\textbf{Student.} In an eigenstate of $H$ the expectation value of $[H,W]$ vanishes, because $H$ gives the same eigenvalue acting to the left and to the right. A Hartree--Fock determinant need not be an eigenstate of $H$. Why should it obey the same rule?

\textbf{Lecturer.} Because its energy is stationary. We use atomic units and the nonrelativistic Hamiltonian of $N$ electrons of charge $-1$, with a point nucleus of charge $Z$ held at the origin and a uniform static field $F$ along $z$:
\begin{equation}
H=\sum_{i=1}^{N}\bigl[h_0(i)+Fz_i\bigr]+\sum_{i<j}\frac{1}{r_{ij}},
\qquad h_0=-\frac12\nabla^2-\frac{Z}{r}.
\end{equation}
Let $\mathcal M$ be the family of normalised Slater determinants over which we vary. The first premise is that $\Phi$ makes $\langle H\rangle$ stationary within $\mathcal M$. The second is closure: $W=\sum_i w(i)$ is a Hermitian one-electron operator such that $\Phi_\lambda=e^{-i\lambda W}\Phi$ stays in $\mathcal M$ for small real $\lambda$. We also assume that the expectation values below exist and can be differentiated with respect to the variational parameters.

\textbf{Student.} Closure looks like a lot to ask. Why is $\Phi_\lambda$ a determinant at all?

\textbf{Lecturer.} The $w(i)$ act on different electrons and commute, so the exponential factorises and acts on each spin orbital $\varphi_k$ separately:
\begin{equation}
\Phi_\lambda=\frac{1}{\sqrt{N!}}\det\bigl[(e^{-i\lambda w}\varphi_k)(j)\bigr].
\end{equation}
The new orbitals are orthonormal because $e^{-i\lambda w}$ is unitary. If $\mathcal M$ contains all determinants, closure therefore holds. For closed-shell determinants it holds if $w$ is spin-free, and in a basis set it holds if $w$ maps the span of the basis into itself.

Now $\Phi_\lambda$ is a curve in $\mathcal M$ through a stationary point, so
\begin{equation}
0=\frac{d}{d\lambda}\langle\Phi|e^{i\lambda W}He^{-i\lambda W}|\Phi\rangle\Big|_{\lambda=0}
=-i\langle\Phi|[H,W]|\Phi\rangle .
\label{eq:hyper}
\end{equation}
This is the hypervirial theorem.

\textbf{Student.} What does that have to do with shielding?

\textbf{Lecturer.} Take the total momentum, $W=P_z=-i\sum_i\partial/\partial z_i$, for which $e^{-i\lambda P_z}$ shifts all electrons by $\lambda$ along $z$. It commutes with the kinetic energy, and for a multiplicative potential $V$ the product rule gives $[V,P_z]=i\sum_i\partial V/\partial z_i$.

\textbf{Student.} But exchange is nonlocal. It is no multiplicative potential.

\textbf{Lecturer.} Equation~\eqref{eq:hyper} contains $H$, not the Fock operator. Coulomb and exchange terms both come from $1/r_{ij}$, and that drops out pair by pair, since $(\partial/\partial z_i+\partial/\partial z_j)\,r_{ij}^{-1}=0$. The nucleus and the field remain:
\begin{equation}
[H,P_z]=i\,(Z\hat g+NF),\qquad \hat g=\sum_i\frac{z_i}{r_i^3}.
\label{eq:comm}
\end{equation}
The theorem thus says that the net force on the electrons, $-Z\langle\hat g\rangle-NF$, is zero. An electron at $\mathbf r$ produces the field $\mathbf r/r^3$ at the origin, so $\langle\hat g\rangle$ is the electronic field at the nucleus, $F_{\mathrm{ind}}$. Defining the dipole shielding factor by $F_{\mathrm{ind}}=-\gamma F$ to first order in $F$, we obtain
\begin{equation}
F_{\mathrm{ind}}=-\frac{N}{Z}F,\qquad \gamma=\frac{N}{Z}.
\label{eq:shield}
\end{equation}
The total field at the nucleus is $(1-N/Z)F$, which vanishes for a neutral atom.

\textbf{Student.} I distrust your first premise. The potential $Fz$ is unbounded below, so there is no lowest determinant in the field.

\textbf{Lecturer.} Then let us derive the first-order statement from zero-field quantities. Assume a closed-shell determinant with real orbitals and an inversion-symmetric density, stationary at $F=0$. Label its real neighbours in $\mathcal M$ by nonredundant parameters, collected in a column $\mathbf x$ that vanishes at this determinant. With $\hat d=\sum_i z_i$ and $E_0$ the field-free energy, the leading terms are
\begin{equation}
E_0(\mathbf x)=E_0(0)+\frac12\mathbf x^{T}A\mathbf x,\qquad
\langle\hat d\rangle=\mathbf d^{T}\mathbf x,\qquad
\langle\hat g\rangle=\mathbf g^{T}\mathbf x .
\end{equation}
Stationarity removes the linear term of $E_0$, and inversion symmetry removes the constant terms of the other two. We assume that the symmetric Hessian $A$ is invertible. Making $E_0+F\langle\hat d\rangle$ stationary to first order gives the coupled Hartree--Fock equations and their shielding factor:
\begin{equation}
A\mathbf x=-F\mathbf d,\qquad \gamma=\mathbf g^{T}A^{-1}\mathbf d .
\label{eq:coupled}
\end{equation}

By closure, a small shift $\lambda$ changes $\mathbf x$ by $\lambda\,\mathbf t(\mathbf x)$ for some vector $\mathbf t(\mathbf x)$. For any determinant, the derivative in \eqref{eq:hyper} and the commutator \eqref{eq:comm} at $F=0$ give the rate of change of $E_0$ under this shift:
\begin{equation}
\mathbf t(\mathbf x)^{T}\nabla_{\mathbf x}E_0=Z\langle\hat g\rangle .
\end{equation}
Compare the terms linear in $\mathbf x$, writing $\mathbf t=\mathbf t(0)$ and using $\nabla_{\mathbf x}E_0=A\mathbf x$. Note also that the shift raises $\langle\hat d\rangle$ by $N\lambda$. These two facts read
\begin{equation}
A\mathbf t=Z\mathbf g,\qquad \mathbf t^{T}\mathbf d=N .
\label{eq:shift}
\end{equation}
Hence $\mathbf g^{T}A^{-1}=\mathbf t^{T}/Z$, and \eqref{eq:coupled} gives $\gamma=\mathbf t^{T}\mathbf d/Z=N/Z$, with no need for a bound state at finite field.

\textbf{Student.} If the repulsion drops out anyway, why not freeze the mean field and save the work?

\textbf{Lecturer.} It drops out when both electrons of a pair are shifted, and a frozen field stays behind. Let $D$ be the projector on the occupied spatial orbitals. The closed-shell energy is
\begin{equation}
E_0=2\,\mathrm{tr}(h_0D)+\mathrm{tr}(D\,G[D]),\qquad G[D]=2J[D]-K[D],
\label{eq:energy}
\end{equation}
where $J[D]$ is the Coulomb potential of the density $D(\mathbf r,\mathbf r)$ and $K[D]$ has the kernel $D(\mathbf r,\mathbf r')/|\mathbf r-\mathbf r'|$. Put $D=D_0+\delta D$, with $D_0$ the projector at $\mathbf x=0$ and $f_0=h_0+G[D_0]$ its Fock operator. Since $\mathrm{tr}(D\,G[D'])$ is bilinear and symmetric in $D$ and $D'$,
\begin{equation}
E_0=E_0(0)+2\,\mathrm{tr}(f_0\,\delta D)+\mathrm{tr}(\delta D\,G[\delta D]).
\end{equation}
Differentiating twice splits the Hessian:
\begin{equation}
A=A_{\mathrm u}+C,\qquad
(A_{\mathrm u})_{mn}=2\,\mathrm{tr}\Bigl(f_0\frac{\partial^2D}{\partial x_m\partial x_n}\Bigr),\qquad
C_{mn}=2\,\mathrm{tr}\Bigl(\frac{\partial D}{\partial x_m}\,G\Bigl[\frac{\partial D}{\partial x_n}\Bigr]\Bigr).
\label{eq:split}
\end{equation}
By uncoupled Hartree--Fock we mean making $2\,\mathrm{tr}[(f_0+Fz)D]$ stationary. This omits $C$, the response of the mean field, and leaves $A_{\mathrm u}\mathbf x=-F\mathbf d$. We assume that $A_{\mathrm u}$ is invertible too.

\textbf{Student.} That is still a stationarity condition. It should give a force balance as well.

\textbf{Lecturer.} It does, but a different one. Multiply it by $\mathbf t^{T}$, insert $A_{\mathrm u}=A-C$ and use \eqref{eq:shift}:
\begin{equation}
-Z\,\mathbf g^{T}\mathbf x-NF+\mathbf t^{T}C\mathbf x=0 .
\end{equation}
The first two terms are the forces of the nucleus and the applied field. The third is the force that the frozen mean field exerts on the displaced electrons. With $\mathbf x=-FA_{\mathrm u}^{-1}\mathbf d$ it follows that
\begin{equation}
\gamma_{\mathrm u}=\mathbf g^{T}A_{\mathrm u}^{-1}\mathbf d
=\frac{N}{Z}+\frac{1}{Z}\,\mathbf t^{T}CA_{\mathrm u}^{-1}\mathbf d .
\label{eq:uncoupled}
\end{equation}

\textbf{Student.} Can a finite basis satisfy closure for the momentum at all?

\textbf{Lecturer.} A finite basis fixed in space cannot be invariant under $\partial/\partial z$. Its span would then contain an eigenfunction of $\partial/\partial z$, which depends on $z$ exponentially and is not square integrable. We can obtain closure by making the centres of the basis functions variational parameters.

Take a model of the Be atom, $N=Z=4$, in which the doubly occupied space is spanned by two Gaussians with movable centres on the $z$ axis:
\begin{equation}
\chi_\mu=\Bigl(\frac{2\zeta_\mu}{\pi}\Bigr)^{3/4}e^{-\zeta_\mu|\mathbf r-x_\mu\mathbf e_z|^2},\qquad
D=\sum_{\mu,\nu=1}^{2}|\chi_\mu\rangle(S^{-1})_{\mu\nu}\langle\chi_\nu| ,
\end{equation}
where $S$ is the overlap matrix. The exponents are fixed at the assumed values $\zeta_1=3.8$ for the core and $\zeta_2=0.1$ for the valence shell, so the numbers that follow are the model's. Inversion gives $E_0(-\mathbf x)=E_0(\mathbf x)$, which makes $\mathbf x=0$ stationary. A shift moves both centres equally, so closure holds with $\mathbf t=(1,1)^{T}$.

By the Gaussian product theorem, $\chi_\mu\chi_\nu$ is $S_{\mu\nu}$ times a Gaussian of unit charge with exponent $q=\zeta_\mu+\zeta_\nu$ and centre $X=(\zeta_\mu x_\mu+\zeta_\nu x_\nu)/q$. The potential of that unit charge at distance $y$ is
\begin{equation}
u(q,y)=\frac{\mathrm{erf}(\sqrt q\,y)}{y}=2\sqrt{\frac{q}{\pi}}\Bigl(1-\frac{qy^2}{3}+O(y^4)\Bigr).
\end{equation}
With $\eta=\zeta_\mu\zeta_\nu/q$, $R=x_\mu-x_\nu$, and primes for the pair $\kappa\sigma$, the integrals are
\begin{equation}
\begin{aligned}
S_{\mu\nu}&=\bigl(2\sqrt{\zeta_\mu\zeta_\nu}/q\bigr)^{3/2}e^{-\eta R^2},\\
\langle\chi_\mu|h_0|\chi_\nu\rangle&=S_{\mu\nu}\bigl[\eta(3-2\eta R^2)-Z\,u(q,X)\bigr],\\
(\mu\nu|\kappa\sigma)&=S_{\mu\nu}S_{\kappa\sigma}\,u\bigl(qq'/(q+q'),\,X-X'\bigr),\\
\langle\chi_\mu|z|\chi_\nu\rangle&=S_{\mu\nu}X,\qquad
\langle\chi_\mu|z/r^3|\chi_\nu\rangle=-S_{\mu\nu}\,\partial u(q,X)/\partial X ,
\end{aligned}
\end{equation}
where $(\mu\nu|\kappa\sigma)$ is the repulsion between $\chi_\mu\chi_\nu$ and $\chi_\kappa\chi_\sigma$. Insert them in \eqref{eq:energy}, in \eqref{eq:split}, and in $\langle\hat d\rangle=2\,\mathrm{tr}(zD)$ and $\langle\hat g\rangle=2\,\mathrm{tr}(zr^{-3}D)$. Differentiation at $\mathbf x=0$ gives
\begin{equation}
A=\begin{pmatrix}126.9&0.3541\\ 0.3541&0.1242\end{pmatrix},\qquad
A_{\mathrm u}=\begin{pmatrix}138.6&0.1005\\ 0.1005&0.1710\end{pmatrix},
\end{equation}
\begin{equation}
\mathbf d=\begin{pmatrix}1.938\\ 2.062\end{pmatrix},\qquad
\mathbf g=\begin{pmatrix}31.81\\ 0.1196\end{pmatrix}.
\end{equation}
Both matrices are positive definite, hence invertible. The row sums of $A$ equal $Z\mathbf g$ and the components of $\mathbf d$ add up to $N$, as \eqref{eq:shift} requires. Solving the two linear systems gives the displacements and their contributions to the shielding factor:

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $x_1/F$ & $x_2/F$ & $-g_1x_1/F$ & $-g_2x_2/F$ & shielding factor\\
\hline
coupled & $0.0313$ & $-16.69$ & $-0.996$ & $1.996$ & $1.000$\\
uncoupled & $-0.0052$ & $-12.05$ & $0.167$ & $1.441$ & $1.608$\\
\hline
\end{tabular}
\end{center}

In the coupled solution the valence displacement alone would overscreen the nucleus. The core moves the opposite way and cancels the excess. In the uncoupled solution both centres move the same way, and the last term of \eqref{eq:uncoupled} is $0.608$. The nucleus of the neutral atom is then left in a reversed field of $-0.608\,F$.

\textbf{Student.} The coupled core displacement is less than a hundredth of the valence displacement. Surely I can pin the core to the nucleus and keep the coupling.

\textbf{Lecturer.} Then a shift leads out of your family, and closure is lost. With $x_1=0$, equation~\eqref{eq:coupled} reduces to $A_{22}x_2=-Fd_2$ and gives $\gamma=g_2d_2/A_{22}=1.985$. The small core displacement matters because $g_1$ is $266$ times $g_2$. In this model, giving up either the stationarity of the full energy or closure under translation moves the shielding factor away from $N/Z=1$.

The plot below shows the shielding factor when we keep a fraction $s$ of the mean-field response, replacing $A$ by $A_{\mathrm u}+sC$ in \eqref{eq:coupled}, at fixed $\zeta_1=3.8$ and $\zeta_2=0.1$. With both centres free it falls from the uncoupled value $1.608$ at $s=0$ and reaches $N/Z$ only at full coupling, $s=1$. With the core pinned it rises instead from $1.441$ to $1.985$, so without closure the coupling takes this model further from $N/Z$.

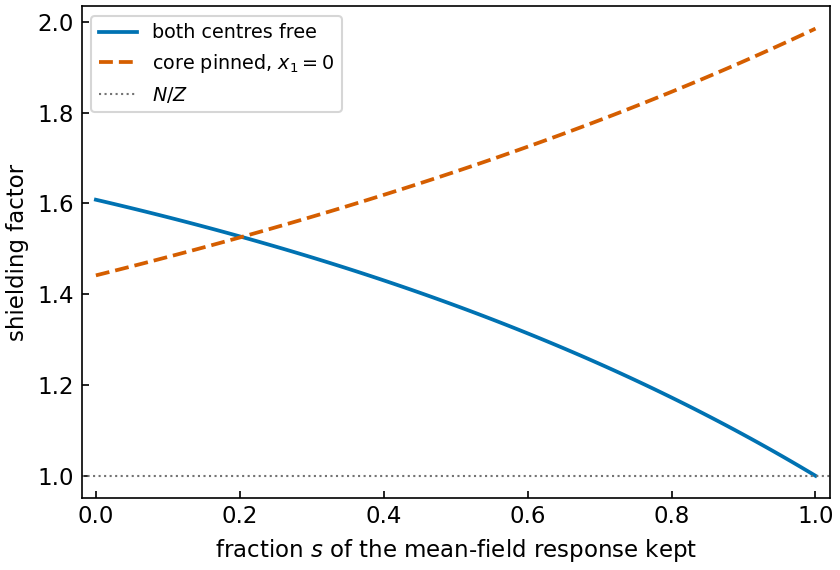

